# On-axis field of a baffled piston

## Statement

A circular piston set in a rigid plane produces on its axis a pressure proportional to the difference of two copies of its own velocity history. One copy is delayed by the travel time from the centre of the piston, the other by the travel time from the rim.

**Premises.**

1. A homogeneous, lossless fluid of density $\rho$ and sound speed $c$ fills the half-space $z>0$. The excess pressure $p$ and the particle velocity $\mathbf u$ obey the linearised equations
$$\rho\,\partial_t\mathbf u=-\nabla p,\qquad \partial_t p=-\rho c^2\,\nabla\cdot\mathbf u. \tag{1}$$
2. On the plane $z=0$ the normal velocity $u_z$ equals $v(t)$ on a disc $S$ of radius $a$ centred at the origin (the piston) and vanishes outside it (the baffle). Positive $v$ is directed into the fluid.
3. For $t\le 0$ the fluid and the piston are at rest and $p=0$. The function $v$ is continuous, bounded and piecewise smooth, and its derivative $\dot v$ is bounded.
4. The Laplace transform of $p$ in time exists for every positive value of the transform variable and is bounded in space. Its gradient is bounded far from the piston and, near the rim, grows more slowly than the inverse distance from the rim.

**Result.** Let $R_a=\sqrt{z^2+a^2}$ be the distance from the axial point at height $z$ to the rim. The pressure at that point is

$$p(z,t)=\rho c\left[v\!\left(t-\frac zc\right)-v\!\left(t-\frac{R_a}{c}\right)\right]. \tag{2}$$

For the drive $v=v_0\sin\omega t$, switched on at $t=0$ with $v_0>0$, define the wavenumber $k=\omega/c$ and the wavelength $\lambda=2\pi/k$. For $t>R_a/c$ the axial pressure is harmonic, with amplitude

$$\hat p(z)=2\rho c v_0\left|\sin\!\left[\frac k2\left(\sqrt{z^2+a^2}-z\right)\right]\right|. \tag{3}$$

If $a>\lambda/2$, the last maximum of this amplitude, the one farthest from the piston, lies at

$$z_1=\frac{a^2}{\lambda}-\frac{\lambda}{4}, \tag{4}$$

and the amplitude decreases monotonically beyond it. If $a\le\lambda/2$, the amplitude decreases monotonically along the whole axis $z>0$.

## Proof

### Step 1. The boundary-value problem

Differentiating the second of equations (1) with respect to time and inserting the first gives the wave equation $\partial_t^2p=c^2\nabla^2p$. The $z$ component of the first equation, taken on the plane $z=0$, turns premise 2 into a condition on the normal derivative: $\partial_zp=-\rho\dot v$ on the piston and $\partial_zp=0$ on the baffle.

For real $s>0$ define

$$P(\mathbf r,s)=\int_0^\infty p(\mathbf r,t)\,e^{-st}\,dt,\qquad V(s)=\int_0^\infty v(t)\,e^{-st}\,dt,\qquad \kappa=\frac sc .$$

By premise 3 and equations (1), the initial values of $p$, $\partial_tp$ and $v$ vanish, so each time derivative becomes a factor $s$. The problem becomes

$$(\nabla^2-\kappa^2)P=0\quad (z>0),\qquad 
\partial_zP\big|_{z=0}=\begin{cases}-\rho sV&\text{on the piston},\\ 0&\text{on the baffle}.\end{cases} \tag{5}$$

This is a Neumann problem for the Helmholtz equation with an imaginary wavenumber.

### Step 2. The free-space Green's function

Let $\mathbf r$ be the point of observation, $\mathbf r'$ the point of integration, and $R=|\mathbf r-\mathbf r'|$. Primed operators act on $\mathbf r'$. The function

$$g(R)=\frac{e^{-\kappa R}}{4\pi R}\qquad\text{satisfies}\qquad(\nabla'^2-\kappa^2)\,g=-\delta(\mathbf r-\mathbf r'). \tag{6}$$

For $R>0$ this follows from the radial form of the Laplacian,

$$\nabla'^2g=\frac1R\frac{d^2(Rg)}{dR^2}=\kappa^2g .$$

The strength of the singularity follows from the flux of $-\nabla' g$ through a sphere of radius $R$ about $\mathbf r$:

$$-4\pi R^2\frac{dg}{dR}=(1+\kappa R)\,e^{-\kappa R}\;\longrightarrow\;1\qquad(R\to0).$$

The integral of $\kappa^2g$ over the interior of the sphere tends to zero in the same limit, so the delta function in (6) has the coefficient $-1$. The factor $e^{-\kappa R}=e^{-sR/c}$ is the Laplace image of a delay by $R/c$, which makes $g$ the retarded Green's function.

### Step 3. The Kirchhoff–Helmholtz integral

Take a bounded region $D$ of the fluid that contains $\mathbf r$, and let $\partial_n$ be the derivative along the outward normal of its boundary $\partial D$. Let $G$ be the sum of $g$ and any solution of the homogeneous equation that is regular in $D$. Then $G$ obeys the differential equation in (6) throughout $D$. Green's second identity reads

$$\int_D\left(G\,\nabla'^2P-P\,\nabla'^2G\right)d^3r'=\oint_{\partial D}\left(G\,\partial_nP-P\,\partial_nG\right)dS'.$$

By (5) and (6), the integrand on the left is $G\kappa^2P-P\,[\kappa^2G-\delta(\mathbf r-\mathbf r')]=P\,\delta(\mathbf r-\mathbf r')$. The left side therefore equals $P(\mathbf r)$, and

$$P(\mathbf r)=\oint_{\partial D}\left(G\,\partial_nP-P\,\partial_nG\right)dS'. \tag{7}$$

This is the Kirchhoff–Helmholtz integral. It contains both $P$ and $\partial_nP$ on the boundary, whereas (5) prescribes the derivative and leaves $P$ on the plane unknown. The freedom in $G$ is used next to remove the unknown term.

### Step 4. The Neumann Green's function of the half-space

Reflect $\mathbf r=(x,y,z)$ in the plane to the image point $\bar{\mathbf r}=(x,y,-z)$, and put

$$G=g(R)+g(\bar R),\qquad \bar R=|\bar{\mathbf r}-\mathbf r'|. \tag{8}$$

The image lies outside the fluid, so $g(\bar R)$ is a regular solution of the homogeneous equation for $z'>0$, as Step 3 requires. The derivative of $G$ normal to the plane is

$$\frac{\partial G}{\partial z'}=g'(R)\,\frac{z'-z}{R}+g'(\bar R)\,\frac{z'+z}{\bar R},$$

where $g'$ is the derivative of $g$ with respect to its argument. At $z'=0$ the distances $R$ and $\bar R$ are equal and the two terms cancel. Hence

$$\partial_nG\big|_{z'=0}=0,\qquad G\big|_{z'=0}=\frac{e^{-\kappa R}}{2\pi R}. \tag{9}$$

### Step 5. Reduction to Rayleigh's integral

Choose for $D$ the half-ball of radius $L$ about the origin, with a thin half-tube of radius $\epsilon$ around the rim removed. Its boundary has three parts.

- **The hemisphere.** For fixed $\mathbf r$, both $G$ and its gradient are of order $e^{-\kappa L}/L$ there, while $P$ and its gradient are bounded by premise 4. The area is $2\pi L^2$, so the contribution to (7) is of order $Le^{-\kappa L}$ and vanishes as $L\to\infty$.
- **The half-tube.** Its area is proportional to $\epsilon$. On it $G$, $\partial_nG$ and $P$ are bounded, and $\epsilon\,\partial_nP\to0$ by premise 4. Its contribution vanishes as $\epsilon\to0$.
- **The plane.** The term $P\,\partial_nG$ vanishes by (9). The outward normal points along $-z$, so (5) gives $\partial_nP=+\rho sV$ on the piston and zero on the baffle.

What remains of (7) is an integral over the piston:

$$P(\mathbf r,s)=\frac{\rho}{2\pi}\int_S sV(s)\,\frac{e^{-sR/c}}{R}\,dS'. \tag{10}$$

Because $v$ vanishes for $t\le0$, the product $sV(s)\,e^{-sR/c}$ is the transform of $\dot v(t-R/c)$. Since $\dot v$ is bounded and $1/R$ is integrable over the disc, Fubini's theorem allows the time integral and the surface integral to be exchanged. The uniqueness theorem for the Laplace transform then gives Rayleigh's integral,

$$p(\mathbf r,t)=\frac{\rho}{2\pi}\int_S\frac{\dot v(t-R/c)}{R}\,dS', \tag{11}$$

which holds at every point of the fluid.

### Step 6. Evaluation on the axis

Put $\mathbf r=(0,0,z)$ and let $\sigma$ be the distance of a point of the piston from its centre. Then $R=\sqrt{z^2+\sigma^2}$ is independent of the azimuth, and a ring of the piston has the area $dS'=2\pi\sigma\,d\sigma$. At fixed $z$ we have $\sigma\,d\sigma=R\,dR$, so $dS'/R=2\pi\,dR$. As $\sigma$ runs from $0$ to $a$, the distance $R$ runs from $z$ to $R_a$, and (11) becomes

$$p(z,t)=\rho\int_z^{R_a}\dot v\!\left(t-\frac Rc\right)dR=-\rho c\int_z^{R_a}\frac{\partial}{\partial R}\,v\!\left(t-\frac Rc\right)dR .$$

The integrand is a derivative, and its two end-point values give (2). The term from the lower limit is called the direct wave and the term from the upper limit the edge wave. They have the same waveform and magnitude and opposite signs.

Inserting (2) in the first of equations (1), and integrating in time from rest with $dR_a/dz=z/R_a$, gives the axial velocity

$$u_z(z,t)=v\!\left(t-\frac zc\right)-\frac{z}{R_a}\,v\!\left(t-\frac{R_a}{c}\right).$$

As $z\to0$ this tends to $v(t)$, in agreement with premise 2.

### Step 7. Harmonic drive

Define the path difference between the edge wave and the direct wave,

$$\Delta(z)=R_a-z=\frac{a^2}{R_a+z}, \tag{12}$$

where the second form follows from $R_a^2-z^2=a^2$. For $t>R_a/c$ both waves have arrived, and (2) reads

$$p=\rho cv_0\left[\sin(\omega t-kz)-\sin(\omega t-kR_a)\right].$$

The identity $\sin A-\sin B=2\sin\frac{A-B}{2}\cos\frac{A+B}{2}$ converts this to

$$p=2\rho cv_0\,\sin\frac{k\Delta}{2}\,\cos\!\left[\omega t-\frac{k(z+R_a)}{2}\right]. \tag{13}$$

The modulus of the factor in front of the cosine is the amplitude (3).

### Step 8. Maxima and zeros

The derivative $d\Delta/dz=z/R_a-1$ is negative, so $\Delta$ falls strictly from $a$ at the piston to zero at infinity. Each value between these limits is taken once. Squaring $R_a=z+\Delta$ gives the point at which it is taken:

$$z=\frac{a^2-\Delta^2}{2\Delta}. \tag{14}$$

The amplitude is $2\rho cv_0|\sin(\pi\Delta/\lambda)|$. Its maxima and zeros in $z>0$ therefore lie where $\Delta=n\lambda/2$, with $n$ a positive integer and $\Delta<a$. By (14) these points are

$$z_n=\frac{a^2}{n\lambda}-\frac{n\lambda}{4},\qquad 1\le n<\frac{2a}{\lambda}. \tag{15}$$

Odd $n$ gives a maximum of height $2\rho cv_0$, and even $n$ gives a zero. The distance $z_n$ decreases with $n$, so the last maximum belongs to $n=1$. This is (4), and it lies inside the fluid when $a>\lambda/2$.

For $z>z_1$ the argument $\pi\Delta/\lambda$ lies between $0$ and $\pi/2$ and decreases with $z$, so the amplitude decreases monotonically. If $a\le\lambda/2$, the argument lies in that interval for all $z>0$, and the decrease starts at the piston. This completes the proof.

## Consequences

**Inverse-distance law.** Define

$$\hat p_{\mathrm{far}}(z)=\rho cv_0\,\frac{ka^2}{2z}=\rho cv_0\,\frac{\pi a^2}{\lambda z}. \tag{16}$$

With $\xi=k\Delta/2$, equations (3) and (12) give

$$\frac{\hat p}{\hat p_{\mathrm{far}}}=\frac{|\sin\xi|}{\xi}\cdot\frac{2z}{R_a+z}.$$

Both factors lie between $0$ and $1$, so the product falls short of $1$ by no more than the sum of their separate shortfalls. The first falls short by at most $\xi^2/6$, and $R_a>z$ implies $\xi<\pi a^2/(2\lambda z)$. The second falls short by $a^2/(R_a+z)^2$, which is less than $a^2/(4z^2)$. Hence

$$0\le1-\frac{\hat p}{\hat p_{\mathrm{far}}}\le\frac{\pi^2a^4}{24\lambda^2z^2}+\frac{a^2}{4z^2}. \tag{17}$$

The amplitude thus approaches (16) from below, with a relative deviation of order $z^{-2}$.

**Separation of pulses.** Let $v$ vanish outside the interval $0<t<T$. By (2), the direct wave occupies an interval of length $T$ starting at $z/c$, and the edge wave an interval of the same length starting at $R_a/c$. These intervals do not overlap when $\Delta\ge cT$. If $cT<a$, equation (14) turns this condition into

$$z\le\frac{a^2-c^2T^2}{2cT}. \tag{18}$$

On this part of the axis the signal is a pulse followed by its inverted copy. For a single cycle of the harmonic drive, $cT=\lambda$, and the limit (18) coincides with $z_2$.

## Numerical illustration

A longitudinal probe driven at 2 MHz acts on a steel block, which is modelled in the fluid approximation: shear stresses are omitted and $c$ stands for the longitudinal wave speed. The model takes the block as a half-space, the probe as the piston, and the rest of the face as a rigid baffle. Its assumed parameters are $c$ = 5900 m/s, $\rho$ = 7800 kg/m³, a probe radius $a$ = 10 mm and a velocity amplitude $v_0$ = 10 mm/s. The results below are those of this model.

The wavelength is $\lambda$ = 2.95 mm, and the direct wave has the amplitude $\rho cv_0$ = 460 kPa. Since $2a/\lambda$ = 6.78, equation (15) admits $n=1$ to $6$, which gives three maxima and three zeros.

| $n$ | $z_n$ (mm) | Kind | $\hat p$ (kPa) |
|---|---|---|---|
| 1 | 33.16 | last maximum | 920 |
| 2 | 15.47 | zero | 0 |
| 3 | 9.09 | maximum | 920 |
| 4 | 5.52 | zero | 0 |
| 5 | 3.09 | maximum | 920 |
| 6 | 1.22 | zero | 0 |

The depth of the last maximum is the difference of $a^2/\lambda$ = 33.90 mm and $\lambda/4$ = 0.74 mm. At that depth the edge wave arrives 250 ns after the direct wave. This delay is half a period and compensates the opposite sign of the edge wave, so the two amplitudes add.

At a depth of 100 mm, beyond the last maximum, equation (3) gives $\hat p$ = 466 kPa and the inverse-distance law (16) gives 490 kPa. The relative deviation is 4.87 %, within the bound of 4.98 % set by (17).

The signed amplitude $2\rho cv_0\sin(k\Delta/2)$ in (13), whose modulus is $\hat p$, is plotted against depth for $a$ = 10 mm and $\lambda$ = 2.95 mm, together with the inverse-distance law (16) capped at $2\rho cv_0$ = 920 kPa. Near the probe it swings between ±920 kPa and changes sign at the three zeros in the table, so the maximum of $\hat p$ at $z_3$ appears as a trough. Beyond the last maximum at $z_1$ = 33.16 mm it falls monotonically and approaches the inverse-distance law from below.

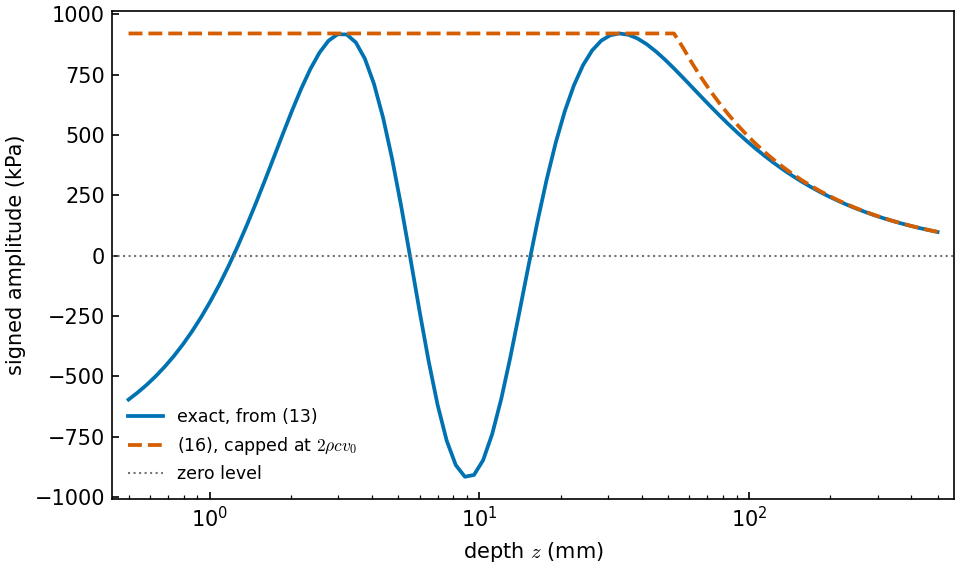

